\section*{Apparent order and activation energy between surface and transport control}

A precursor at fixed bulk number concentration $C_b$ crosses a gas film and reacts irreversibly at a surface, where its concentration is $C_s$. In steady state the flux $r$, counted in molecules per area and time, passes both steps:
\begin{equation}
r=h(C_b-C_s)=kC_s^{\,n},\qquad k=A\,e^{-E/k_BT}.
\label{eq:balance}
\end{equation}
The premises are $n>0$, $E>0$, and constants $h$ and $A$ that depend on neither temperature nor concentration. The apparent quantities are defined by
\begin{equation}
m=\left(\frac{\partial\ln r}{\partial\ln C_b}\right)_{T,h},\qquad
E_{\rm app}=-k_B\left(\frac{\partial\ln r}{\partial(1/T)}\right)_{C_b,h}.
\end{equation}

\section*{Dimensional analysis}

\textbf{Predict.} How many dimensionless groups can be built from $r$, $k$, $h$ and $C_b$ at given $n$?

The units of $h$ and $C_b$ are independent. The flux has the units of $hC_b$, and $k$ has those of $hC_b^{\,1-n}$. Two groups follow:
\begin{equation}
q=\frac{r}{hC_b},\qquad \mathrm{Da}=\frac{kC_b^{\,n-1}}{h}.
\end{equation}
The film equation gives $C_s=(1-q)C_b$, and the surface equation then becomes
\begin{equation}
q=\mathrm{Da}\,(1-q)^n .
\label{eq:q}
\end{equation}
Since $q/(1-q)^n$ rises from 0 to infinity on $0<q<1$, each positive $\mathrm{Da}$ fixes one $q$.

All responses now come from one derivative, $w=d\ln q/d\ln\mathrm{Da}$. The logarithmic derivative of \eqref{eq:q} is $1=w+nwq/(1-q)$, so
\begin{equation}
w=\frac{1-q}{1-q+nq}.
\end{equation}

\textbf{Predict.} Write $\ln r=\ln h+\ln C_b+\ln q(\mathrm{Da})$. What are the exponents of $r$ in $k$, $C_b$ and $h$?

They are $w$, $1+(n-1)w$ and $1-w$. Temperature enters through $k$, so
\begin{equation}
\boxed{\,m=\frac{n}{1-q+nq},\qquad E_{\rm app}=\frac{E(1-q)}{1-q+nq}\,}
\label{eq:main}
\end{equation}
The exponent of $h$ is $1-w=mq$, which gives the relation $E_{\rm app}/E=1-mq$.

\section*{Small and large $\mathrm{Da}$}

\textbf{Small $\mathrm{Da}$.} To lowest order \eqref{eq:q} gives $q=\mathrm{Da}$. Putting this back into $(1-q)^n=1-nq+\dots$ yields
\begin{equation}
q=\mathrm{Da}-n\,\mathrm{Da}^2+O(\mathrm{Da}^3),\qquad
r=kC_b^{\,n}\left[1-n\,\mathrm{Da}+O(\mathrm{Da}^2)\right].
\end{equation}
Expansion of \eqref{eq:main} then gives
\begin{equation}
m=n-n(n-1)\mathrm{Da}+O(\mathrm{Da}^2),\qquad
\frac{E_{\rm app}}{E}=1-n\,\mathrm{Da}+O(\mathrm{Da}^2).
\end{equation}

\textbf{Predict.} At large $\mathrm{Da}$ the surface is starved. Which power of $\mathrm{Da}$ measures the remaining concentration?

Let $s=1-q=C_s/C_b$ and $\varepsilon=\mathrm{Da}^{-1/n}$. Equation \eqref{eq:q} becomes $s=\varepsilon(1-s)^{1/n}$, hence
\begin{equation}
s=\varepsilon-\frac{\varepsilon^2}{n}+O(\varepsilon^3),\qquad
r=hC_b\left[1-\varepsilon+O(\varepsilon^2)\right].
\end{equation}
With $w=s/[n-(n-1)s]$,
\begin{equation}
m=1+\frac{n-1}{n}\,\varepsilon+O(\varepsilon^2),\qquad
\frac{E_{\rm app}}{E}=\frac{\varepsilon}{n}+\frac{n-2}{n^2}\,\varepsilon^2+O(\varepsilon^3).
\end{equation}

These two expansions cover the physical parameters one at a time:
\begin{itemize}
\item Small $k$ or large $h$ means small $\mathrm{Da}$, hence surface control. Large $k$ or small $h$ means transport control.
\item Raising $C_b$ moves the system toward transport control for $n>1$ and toward surface control for $n<1$. For $n=1$ it leaves $q$ unchanged.
\item Cooling sends $\mathrm{Da}$ to zero. Heating raises it toward the bound $AC_b^{\,n-1}/h$, so transport control on heating requires this bound to be large.
\end{itemize}

\section*{Small and large $n$ at fixed $q$}

Holding $q$ fixed while $n$ changes means adjusting $\mathrm{Da}=q/(1-q)^n$. For $n\to0$,
\begin{equation}
m=\frac{n}{1-q}-\frac{n^2q}{(1-q)^2}+O(n^3),\qquad
\frac{E_{\rm app}}{E}=1-\frac{nq}{1-q}+O(n^2).
\end{equation}

\textbf{Predict.} Does $m$ grow without bound when $n$ does?

It does not. Dividing numerator and denominator of \eqref{eq:main} by $n$ and expanding in $1/n$ gives
\begin{equation}
m=\frac1q-\frac{1-q}{nq^2}+O(n^{-2}),\qquad
\frac{E_{\rm app}}{E}=\frac{1-q}{nq}-\frac{(1-q)^2}{n^2q^2}+O(n^{-3}).
\end{equation}
Since $r=kC_s^{\,n}$, a small relative rise of $C_b$ raises $C_s$ by $m/n$ times as much. This factor tends to zero for large $n$ at fixed $q$; in the limit $C_s$ is pinned, and the film equation alone sets the order $1/q$.

\section*{Where the crossovers lie}

Three definitions of the crossover can be compared.
\begin{enumerate}
\item The leading forms $q=\mathrm{Da}$ and $q=1$ intersect at $\mathrm{Da}=1$.
\item The flux is half its transport ceiling $hC_b$ at $\mathrm{Da}=2^{\,n-1}$.
\item The activation energy is halved when $w=1/2$, which means $1-q=nq$:
\begin{equation}
q_c=\frac1{n+1},\qquad \mathrm{Da}_c=\frac{(n+1)^{n-1}}{n^n}.
\end{equation}
\end{enumerate}
Because $m=1+(n-1)w$, the third point also puts the order at $(n+1)/2$, midway between its two limits. For $n=1$ all three definitions give $\mathrm{Da}=1$. For $n=2$ they give $1$, $2$ and $3/4$.

The third definition, which halves the activation energy and puts the order midway between its limits, is illustrated by plotting $m$ and $E_{\rm app}/E$ against $\mathrm{Da}$ at fixed $n=2$. From surface to transport control the order falls from 2 toward 1 and the energy ratio from 1 toward 0. At the marked $\mathrm{Da}_c=3/4$ they pass through $3/2$ and $1/2$.

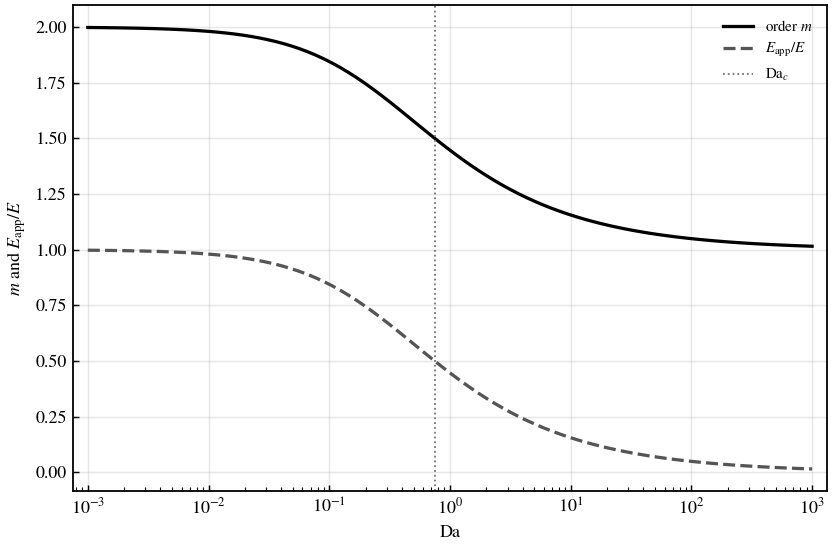

On the temperature axis, $\mathrm{Da}=\mathrm{Da}_c$ gives
\begin{equation}
\frac1{T_c}=\frac{k_B}{E}\ln\frac{AC_b^{\,n-1}}{h\,\mathrm{Da}_c},
\label{eq:tc}
\end{equation}
provided the logarithm is positive. The interval of inverse temperature between $q_1$ and $q_2>q_1$ is
\begin{equation}
\frac1{T_1}-\frac1{T_2}=\frac{k_B}{E}\ln\frac{q_2(1-q_1)^n}{q_1(1-q_2)^n}.
\label{eq:width}
\end{equation}
It scales as $1/E$: a large $E$ makes the crossover narrow in $1/T$, and a small $E$ makes it wide.

\section*{Numbers for a gallium-limited growth model}

Consider a model of GaAs growth limited by trimethylgallium, with $n=1$ and $q=0.5$. The arsenic supply is held fixed and absorbed into $k$. The assumed parameters are a surface activation energy of 1 eV, a temperature of 900 K at the stated $q$, and a transport ceiling $hC_b$ of 50 molecules per nm$^2$ and second. The results below belong to this model.

\textbf{Predict.} Will a measured order reveal that the film takes part?

For $n=1$ the boxed result reduces to
\begin{equation}
m=1,\qquad E_{\rm app}=E(1-q),\qquad q=\frac{\mathrm{Da}}{1+\mathrm{Da}}.
\end{equation}
The order is 1 at every $q$ and reveals nothing about the film. The activation energy does respond: it is 0.500 eV, half the surface value. Equation \eqref{eq:width} places the other two rows of the table, with $hC_b$ unchanged.

\begin{center}
\begin{tabular}{cccc}
$q$ & $T$ (K) & $E_{\rm app}$ (eV) & $r$ (nm$^{-2}$\,s$^{-1}$)\\ \hline
0.1 & 769 & 0.900 & 5\\
0.5 & 900 & 0.500 & 25\\
0.9 & 1080 & 0.100 & 45
\end{tabular}
\end{center}

At the middle row $d\ln r/dT=E_{\rm app}/(k_BT^2)$ amounts to 0.716\% per kelvin.

\textbf{Predict.} Double $h$ at fixed $A$ and $E$. Which way does the crossover temperature move?

By \eqref{eq:tc}, $1/T_c$ falls by $(k_B/E)\ln2$, so $T_c$ rises from 900 K to 951 K. Doubling $C_b$ leaves it in place, since $n=1$.

\textbf{Predict.} One part of a wafer has an $h$ that is 10\% larger, at the same $T$ and $C_b$. By how much does its growth flux exceed the rest?

The exponent of $h$ is $mq=1/2$, so the linear estimate is 5\%. For a finite fractional change $\delta$, the first-order rate $r=khC_b/(k+h)$ gives
\begin{equation}
\frac{r(h+\delta h)}{r(h)}=\frac{1+\delta}{1+\delta(1-q)},
\end{equation}
where $\delta h$ is the product of $\delta$ and $h$, and $q$ is the value before the change. The excess is 4.76\%: the surface step damps a nonuniformity of the film.